# Does an under-rotated gate on two Ca-40 ions still violate CHSH, and how does the violation scale?

I model two $^{40}\mathrm{Ca}^+$ ions as qubits that start in $|00\rangle$ and are coupled by $H=\hbar g\,X\otimes X$. I assume that the shortest maximally entangling pulse lasts $\tau_0$ = 100 µs, and that each ion's readout is flipped independently with an assumed probability $\epsilon$ = 0.005. My pulse stops after 80 µs.

Gisin's theorem says that every pure entangled bipartite state violates the CHSH inequality for suitable measurements. How much violation is left, how does it vanish as the pulse gets shorter, and when do readout errors or statistics set the limit?

## Answer

In your model the best settings give a CHSH value of 2.705, readout errors included, against the local bound of 2. A violation survives for pulses longer than 13.0 µs.

### Conventions and dimensional analysis

Let $X,Y,Z$ be the Pauli matrices, with $Z|0\rangle=|0\rangle$. Each ion is measured projectively with one of two observables having outcomes $\pm1$, and

$$S=\langle A_0\otimes(B_0+B_1)+A_1\otimes(B_0-B_1)\rangle .$$

For predetermined outcomes one bracket vanishes and the other is $\pm2$. Local hidden variables distributed independently of the settings therefore give $|S|\le2$.

In the propagator $e^{-iH\tau/\hbar}$, $\hbar$ cancels. The rate $g$ and the pulse length $\tau$ form one dimensionless group, $\theta=g\tau$. Since $(X\otimes X)^2=1$, the pulse produces $\cos\theta|00\rangle-i\sin\theta|11\rangle$. A phase gate $\mathrm{diag}(1,i)$ on one ion, included in the preparation, turns this into

$$|\psi\rangle=\cos\theta\,|00\rangle+\sin\theta\,|11\rangle .$$

Take $0\le\theta\le\pi/4$, so that $\theta=\pi\tau/(4\tau_0)$. The under-rotation is $\delta=\pi/4-\theta$, and the concurrence is $C=\sin2\theta=\cos2\delta$. The other parameters (analyser angle $\mu$, flip probability $\epsilon$, number of runs $N$) are pure numbers, so every crossover pulse length is proportional to $\tau_0$.

### The maximum and Gisin's theorem

The correlation matrix $T_{ij}=\langle\sigma_i\otimes\sigma_j\rangle$ is $\mathrm{diag}(C,-C,1)$. Write $A_i=\mathbf a_i\cdot\boldsymbol\sigma$ and $B_j=\mathbf b_j\cdot\boldsymbol\sigma$ with unit vectors. Then $\mathbf b_0+\mathbf b_1=2\cos\mu\,\mathbf e$ and $\mathbf b_0-\mathbf b_1=2\sin\mu\,\mathbf f$ with orthonormal $\mathbf e,\mathbf f$, and the Cauchy–Schwarz inequality gives

$$S=2\cos\mu\;\mathbf a_0\cdot T\mathbf e+2\sin\mu\;\mathbf a_1\cdot T\mathbf f\le2\sqrt{|T\mathbf e|^2+|T\mathbf f|^2}.$$

The radicand is $2C^2+(1-C^2)(e_z^2+f_z^2)\le1+C^2$. The choice $A_0=Z$, $A_1=X$, $B_{0,1}=\cos\mu\,Z\pm\sin\mu\,X$ gives $S=2(\cos\mu+C\sin\mu)$, which reaches the bound at $\mu=\mu_0$:

$$\boxed{S_{\max}=2\sqrt{1+C^2}=2\sqrt{1+\sin^22\theta},\qquad\tan\mu_0=C.}$$

An observable proportional to the identity cannot improve on this: the squared CHSH operator, $4-[A_0,A_1]\otimes[B_0,B_1]$, then equals 4.

In higher dimensions, an entangled pure state has two nonzero Schmidt coefficients $\lambda_1,\lambda_2$, with weight $p=\lambda_1^2+\lambda_2^2$. Use the settings above on their Schmidt vectors, with $C=2\lambda_1\lambda_2/p$, and assign $+1$ on the orthogonal complement. The observables are block diagonal, so

$$S=2p\sqrt{1+C^2}+2(1-p)>2 .$$

This proves Gisin's theorem.

### Gate angle

**Short pulse, $\theta\ll1$.** Insert $C^2=4\theta^2-\tfrac{16}{3}\theta^4+\dots$ into $S_{\max}=2+C^2-\tfrac14C^4+\dots$ to get

$$S_{\max}=2+4\theta^2-\tfrac{28}{3}\theta^4+O(\theta^6),\qquad\mu_0=2\theta-4\theta^3+O(\theta^5).$$

At leading order the concurrence is linear in the pulse length and the violation is quadratic.

**Nearly complete pulse, $\delta\ll1$.** Expanding $S_{\max}=2\sqrt2\,(1-\tfrac12\sin^22\delta)^{1/2}$ gives

$$S_{\max}=2\sqrt2\left[1-\delta^2+\tfrac56\delta^4+O(\delta^6)\right],\qquad\mu_0=\frac\pi4-\delta^2+O(\delta^4).$$

**Crossover.** Define the boundary between these two parabolic regimes as the inflection point. Since

$$\frac{d^2S_{\max}}{d\theta^2}=\frac{8(1-2C^2-C^4)}{(1+C^2)^{3/2}},$$

it lies at $C^2=\sqrt2-1$, where $S_{\max}=2^{5/4}$ and $\theta$ = 20.0°.

### Analyser angle

For the settings above,

$$S(\mu)=S_{\max}\cos(\mu-\mu_0).$$

A small offset costs the fraction $(\mu-\mu_0)^2/2$. Since $S(0)=2$, the violation window is $0<\mu<2\mu_0$. Its width is $\pi/2$ for the full gate and shrinks as $4\theta$ for short pulses.

Leaving the analysers at the full-gate value $\mu=\pi/4$ gives

$$S_{\rm fix}=\sqrt2\,(1+C)=2\sqrt2\cos^2\delta=2\sqrt2\left[1-\delta^2+\tfrac13\delta^4+O(\delta^6)\right].$$

Readjusting them thus gains $\sqrt2\,\delta^4$ at leading order. With ideal readout, the fixed settings stop violating at $C=\sqrt2-1$, or $\theta$ = 12.2°.

### Readout error

Take $0\le\epsilon<1/2$. The product of two outcomes changes sign when one is flipped and the other is not, which has probability $2\epsilon(1-\epsilon)$. Every correlator is therefore multiplied by $v=(1-2\epsilon)^2$, and the optimal settings are unchanged. The condition $vS_{\max}>2$ becomes $\theta>\theta_c$, with

$$\sin^22\theta_c=(1-2\epsilon)^{-4}-1 .$$

**Small $\epsilon$.** The right side is $8\epsilon+40\epsilon^2+\dots$, and expanding the square root and the arcsine gives

$$\theta_c=\sqrt{2\epsilon}\left[1+\tfrac{23}{6}\epsilon+O(\epsilon^2)\right].$$

**Large $\epsilon$.** The right side reaches 1 at $\epsilon_*=(1-2^{-1/4})/2$ = 0.0796, beyond which no gate angle gives a violation. Linearising $\sin^22\delta_c=2-(1-2\epsilon)^{-4}$ just below this point shows that the tolerable under-rotation closes as

$$\delta_c^2\simeq2^{9/4}(\epsilon_*-\epsilon).$$

### Number of runs

Take $N$ independent, identically prepared runs, $N/4$ for each pair of settings, at $\mu=\mu_0$. A correlator of mean $E$ is then estimated with variance $4(1-E^2)/N$. Two correlators equal $v/\sqrt{1+C^2}$, and the other two are $\pm vC^2/\sqrt{1+C^2}$. Adding the variances,

$$\sigma_S^2=\frac8N\left[2-v^2\frac{1+C^4}{1+C^2}\right].$$

For $\theta>\theta_c$, the mean excess $vS_{\max}-2$ equals $k\sigma_S$ when $N$ is

$$N_k=\frac{2k^2\left[2-v^2(1+C^4)/(1+C^2)\right]}{\left(v\sqrt{1+C^2}-1\right)^2}.$$

With ideal readout and small $C$, this is $8k^2C^{-4}(1+\tfrac32C^2+\dots)$, so

$$N_k=\frac{k^2}{2\theta^4}\left[1+\tfrac{26}{3}\theta^2+O(\theta^4)\right].$$

With ideal readout and small $\delta$, the bracket in the numerator is $1+2\delta^2+\dots$ and the denominator is $(\sqrt2-1)^2[1-(4+2\sqrt2)\delta^2+\dots]$, so

$$N_k=(6+4\sqrt2)\,k^2\left[1+(6+2\sqrt2)\,\delta^2+O(\delta^4)\right].$$

**Crossover.** For $\theta\ll1$ and $\epsilon\ll1$, the excess is $4\theta^2-8\epsilon$ and $\sigma_S=\sqrt{8/N}$ at leading order. The smallest angle resolved at $k$ standard deviations then obeys

$$\theta_{\min}^2\simeq2\epsilon+\frac{k}{\sqrt{2N}}=2\epsilon\left(1+\sqrt{\frac{N_\times}{N}}\right),\qquad N_\times=\frac{k^2}{8\epsilon^2}.$$

For $k^2\ll N\ll N_\times$ statistics set the limit, and $\theta_{\min}\propto N^{-1/4}$. For $N\gg N_\times$ the angle saturates at the readout threshold.

### Numbers for the two ions

These values belong to the model: unitary preparation, projective measurements followed by independent symmetric flips, and your assumed $\tau_0$ and $\epsilon$. They use $v$ = 0.9801 and $k$ = 5.

| $\tau$ (µs) | $C$ | $\mu_0$ (degrees) | $S_{\max}$ | $vS_{\max}$ | $vS_{\rm fix}$ | $N_k$ |
|---|---|---|---|---|---|---|
| 100 | 1.000 | 45.0 | 2.828 | 2.772 | 2.772 | 349 |
| 80 | 0.951 | 43.6 | 2.760 | 2.705 | 2.704 | 436 |
| 50 | 0.707 | 35.3 | 2.449 | 2.401 | 2.366 | 1490 |
| 20 | 0.309 | 17.2 | 2.093 | 2.052 | 1.814 | 8.36 × 10⁴ |
| 15 | 0.233 | 13.1 | 2.054 | 2.013 | 1.710 | 1.30 × 10⁶ |

The inflection lies at 44.5 µs, so your 80 µs pulse is on the nearly complete side. Readjusting the analysers there raises the ideal $S$ by 8.7 × 10⁻⁴. In the last two rows the fixed settings give no violation, while the readjusted ones do.

The curves for readjusted and fixed analysers nearly coincide close to the full gate and separate as the pulse gets shorter. The plot shows both, $vS_{\max}$ and $vS_{\rm fix}$, against $\tau$ for $\tau_0$ = 100 µs and $\epsilon$ = 0.005, together with the ideal $S_{\max}$. The ideal curve approaches the local bound quadratically as $\tau\to0$, whereas $vS_{\max}$ falls below it at 13.0 µs and $vS_{\rm fix}$ already at 29.2 µs.

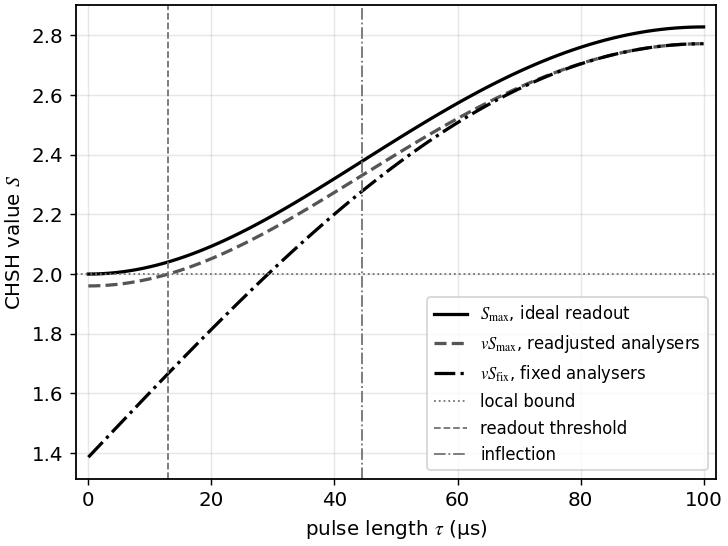

The readout threshold is $\theta_c$ = 0.1020 rad, or 13.0 µs, compared with 0.1019 rad from the two-term expansion. The statistical crossover is at $N_\times$ = 1.25 × 10⁵ runs. With that many runs, solving $N_k=N_\times$ gives $\theta_{\min}$ = 0.148 rad, compared with the leading-order $2\sqrt\epsilon$ = 0.141 rad, and the shortest pulse with a resolved violation lasts 18.9 µs.